# Inferring absolute stability from neutral ripples in indium-doped silicon

A laser-melted silicon layer containing indium resolidifies with a planar front. Ripples of chosen wavelengths are imposed on the front. At each front speed $V$, the neutral wavelength $\lambda$ is the one whose ripple neither grows nor decays.

The readings below are made up for this exercise and rounded as data are.

| Run | $V$ (m/s) | $\lambda$ (nm) |
|---|---:|---:|
| 1 | 0.5 | 144 |
| 2 | 2.0 | 133 |
| 3 | 1.0 | 117 |

Each wavelength has an independent standard error of 2 nm, and the speeds are taken as exact. The melt far from the front contains an atomic fraction $C_0$ of 0.5 % indium. The model uses an assumed diffusivity $D$ of 10⁻⁸ m²/s in the melt and an assumed liquidus slope of magnitude $|m|$ equal to 400 K per unit atomic fraction.

**Task.** Infer the partition coefficient $k$, the absolute stability velocity $V_a$ and the capillary coefficient $\Gamma=\gamma T_m/L$. Here $\gamma$ is the interface energy, $T_m$ the melting temperature of the pure solid and $L$ the latent heat per volume. Runs 1 and 2 supply the fit; run 3 is kept for a test.

## 1. State the model

The premises are:

- The alloy is dilute, with $0<k<1$. Local equilibrium holds at the front, with $k$ and $m$ constant over all runs.
- Solute diffuses in the melt alone. Convection and the density change on freezing are omitted.
- The interface energy is isotropic, and there is no kinetic undercooling.
- Thermal gradients and temperature perturbations are omitted, so the front is isothermal.
- The ripples are small, and the planar front starts in steady state.

Let $z$ point into the melt, in a frame moving with the planar front. The steady concentration is

$$
C(z)=C_0+\Delta\,e^{-Vz/D},\qquad \Delta=\frac{C_0(1-k)}{k}.
$$

It satisfies $DC''+VC'=0$ and the solute balance $(1-k)VC(0)=-DC'(0)$.

**Pause and predict.** A bump reaches forward into the melt. Which effect helps it grow, and which opposes it?

The concentration falls with $z$, so the bump meets melt with less indium and a higher liquidus temperature. This helps growth. Its curvature lowers the local melting temperature, which opposes growth.

## 2. Turn the competition into an equation

Let the front be at $h=\epsilon e^{\sigma t}\cos qx$, with $q=2\pi/\lambda>0$. Its curvature is $q^2h$ to first order. An isothermal front requires

$$
|m|\,\delta C_i=-\Gamma q^2h,
$$

where $\delta C_i$ is the change of melt concentration at the displaced front.

Write the perturbation of the concentration field as $C_1e^{-bz}$, where $C_1$ carries the same factor $e^{\sigma t}\cos qx$ as $h$. Then $\delta C_i=C_1-V\Delta h/D$. Introduce the dimensionless quantities

$$
p=\frac{Dq}{V},\quad \beta=\frac{Db}{V},\quad u=\beta-1,\quad
s=\frac{D\sigma}{V^2},\quad A=\frac{\Gamma V}{|m|D\Delta}.
$$

The diffusion equation gives

$$
s=u(1+u)-p^2.
$$

The solute balance at the displaced front, to first order in $h$, is

$$
\Delta\sigma h+(1-k)V\delta C_i
=-\frac{V^2\Delta}{D}h+DbC_1.
$$

Eliminating $\delta C_i$ and $C_1$ gives

$$
s=u-Ap^2(u+k).
$$

**Pause and predict.** Two expressions for $s$ are available. What remains when they are set equal?

A quadratic for $u$ remains:

$$
u^2+Ap^2u-p^2(1-Ak)=0.
$$

## 3. Find the speed that stabilises every wavelength

The perturbation must vanish far into the melt, so $\operatorname{Re}\beta>0$, or $\operatorname{Re}u>-1$.

**If $Ak\ge1$:** the coefficients of the quadratic make $\operatorname{Re}u\le0$. Put $u=a+ic$ with real $a$ and $c$, where $-1<a\le0$. Then

$$
\operatorname{Re}s=a(1+a)-c^2-p^2<0.
$$

Every ripple with $q>0$ decays.

**If $Ak<1$:** the quadratic has one positive root. For small $p$ it obeys $u\simeq p\sqrt{1-Ak}$, which gives $s\simeq p\sqrt{1-Ak}>0$. Sufficiently long waves grow.

The boundary is therefore $Ak=1$:

$$
\boxed{V_a=\frac{|m|C_0(1-k)D}{k^2\Gamma}}.
$$

The front is stable at all wavelengths for $V\ge V_a$.

## 4. Make the neutral wavelengths useful

Below $V_a$, solve the quadratic for $p^2$ on its positive root:

$$
p^2=\frac{u^2}{1-A(k+u)}.
$$

This makes $p$ increase with $u$. Substitution into $s=u(1+u)-p^2$ gives

$$
s=\frac{u\,[1-A(1+u)(u+k)]}{1-A(u+k)}.
$$

The denominator is positive on this root. Hence $s$ changes sign once, from growth at long wavelengths to decay at short ones. The neutral condition is

$$
(1+u)(u+k)=\frac1A=\frac{kV_a}{V}.
$$

At neutrality $s=0$, so $p^2=\beta(\beta-1)$ and

$$
\beta=\frac{1+\sqrt{1+4p^2}}2,\qquad p=\frac{2\pi D}{\lambda V}.
$$

Both numbers follow from a reading and $D$. The neutral condition becomes $p^2+k\beta=kV_a/V$.

**Pause and predict.** Can this relation be plotted as a straight line whose slope gives $k$?

Multiply by $V$ and define $X=\beta V$, $Y=p^2V$ and $W=kV_a$:

$$
\boxed{Y=W-kX}.
$$

The slope is $-k$, and the line meets $Y=0$ at $X=V_a$. Neither $|m|$ nor $C_0$ is needed for these two results.

## 5. Infer the parameters

The first two readings give:

| Run | $p$ | $\beta$ | $X$ (m/s) | $Y$ (m/s) |
|---|---:|---:|---:|---:|
| 1 | 0.8727 | 1.506 | 0.7529 | 0.3808 |
| 2 | 0.2362 | 1.053 | 2.106 | 0.1116 |

Two points determine the line:

$$
k=\frac{Y_1-Y_2}{X_2-X_1},\qquad W=Y_1+kX_1,\qquad V_a=\frac Wk.
$$

Thus $k$ is 0.199, $W$ is 0.531 m/s and $V_a$ is 2.67 m/s. Solving the stability formula for the capillary coefficient gives

$$
\Gamma=\frac{|m|C_0D(1-k)}{kW},
$$

which is 1.52 × 10⁻⁷ K m. These values belong to the model melt, since $D$ and $|m|$ are assumed and the readings are made up.

**Pause and predict.** What neutral wavelength should run 3 show?

The positive solution of the neutral condition is

$$
u_3=\frac{-(1+k)+\sqrt{(1-k)^2+4W/V_3}}2,
\qquad
\lambda_3=\frac{2\pi D}{V_3\sqrt{u_3(1+u_3)}}.
$$

The prediction is 118 nm, against the reading of 117 nm. The difference is smaller than the standard error of one reading.

The neutral wavelength $\lambda$ is plotted against the front speed $V$, with $D$ fixed at 10⁻⁸ m²/s and $k$ and $W$ at their fitted values of 0.199 and 0.531 m/s. Ripples with wavelengths above the curve grow, and those below it decay. The curve passes through a minimum between the speeds of runs 1 and 2, then climbs steeply as $V$ approaches $V_a$.

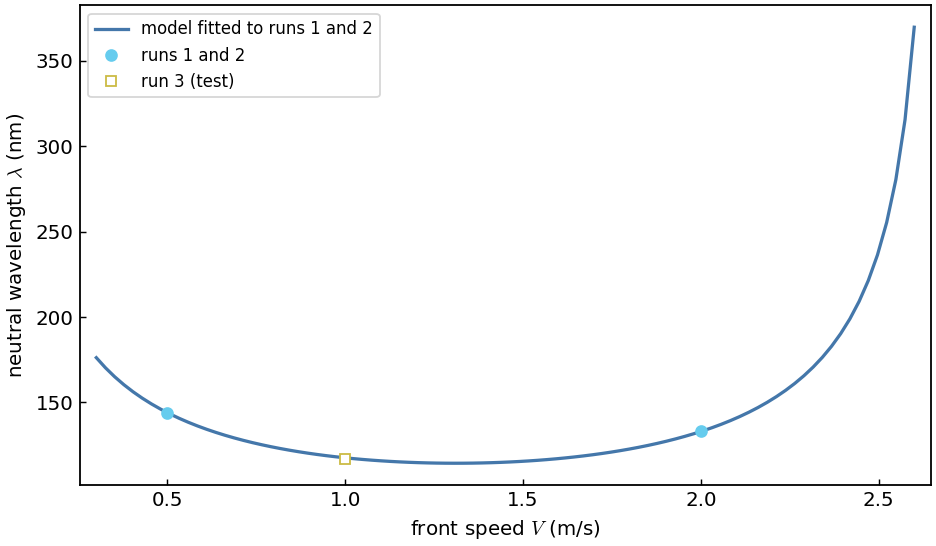

## 6. Carry the wavelength errors through

Let $\varepsilon_i=d\lambda_i/\lambda_i$. Since $p_i\propto1/\lambda_i$, we have $d(p_i^2)=-2p_i^2\varepsilon_i$. From $p_i^2=\beta_i^2-\beta_i$ it follows that $d\beta_i=d(p_i^2)/(2\beta_i-1)$.

Differentiate $Y_i+kX_i=W$:

$$
X_i\,dk-dW=r_i\varepsilon_i,\qquad
r_i=2Y_i\left(1+\frac{k}{2\beta_i-1}\right).
$$

**Pause and predict.** If $\lambda_1$ was read too long, is the inferred $k$ too large or too small?

Subtract the two equations, with $\Delta X=X_2-X_1>0$:

$$
dk=\frac{r_2\varepsilon_2-r_1\varepsilon_1}{\Delta X},
\qquad
dW=\frac{X_1r_2\varepsilon_2-X_2r_1\varepsilon_1}{\Delta X}.
$$

The inferred $k$ is too small.

The errors in $k$ and $W$ share the same sources, so they must be combined before squaring. Using $V_a=W/k$,

$$
\frac{dV_a}{V_a}=a_1\varepsilon_1+a_2\varepsilon_2,
$$

$$
a_1=\frac{r_1(V_a-X_2)}{W\Delta X},\qquad
a_2=-\frac{r_2(V_a-X_1)}{W\Delta X}.
$$

For the capillary coefficient, $d\Gamma/\Gamma=-dk/[k(1-k)]-dW/W$, so

$$
\frac{d\Gamma}{\Gamma}=g_1\varepsilon_1+g_2\varepsilon_2,
$$

$$
g_1=\frac{r_1}{\Delta X}\left[\frac1{k(1-k)}+\frac{X_2}{W}\right],\qquad
g_2=-\frac{r_2}{\Delta X}\left[\frac1{k(1-k)}+\frac{X_1}{W}\right].
$$

The reading errors are independent. To first order, the variance of each result is therefore the sum of its two squared contributions.

| Result | Value | Standard error | Relative error (%) |
|---|---:|---:|---:|
| $k$ | 0.199 | 0.0091 | 4.6 |
| $V_a$ (m/s) | 2.67 | 0.037 | 1.4 |
| $\Gamma$ (K m) | 1.52 × 10⁻⁷ | 1.4 × 10⁻⁸ | 9.1 |

The relative error is smallest for $V_a$ and largest for $\Gamma$. In $V_a=W/k$, the correlated changes of $W$ and $k$ partly cancel. In $\Gamma$, which contains the product $kW$ in its denominator, they reinforce each other.

## 7. Separate data errors from assumptions

**Pause and predict.** Suppose the assumed $D$ is raised by a small fraction $\delta$. Does $\Gamma$ rise by the same fraction?

The readings enter through $D/\lambda$, so the change acts like $\varepsilon_1=\varepsilon_2=-\delta$. The formula for $\Gamma$ also contains $D$ directly. Hence

$$
\frac{dV_a}{V_a}=-(a_1+a_2)\delta,\qquad
\frac{d\Gamma}{\Gamma}=(1-g_1-g_2)\delta.
$$

The factors multiplying $\delta$ are 0.048 for $V_a$ and −3.84 for $\Gamma$. Raising $D$ therefore lowers the inferred $\Gamma$. By contrast, a fractional change in $|m|$ or $C_0$ changes $\Gamma$ by the same fraction and leaves the inferred $k$ and $V_a$ unchanged.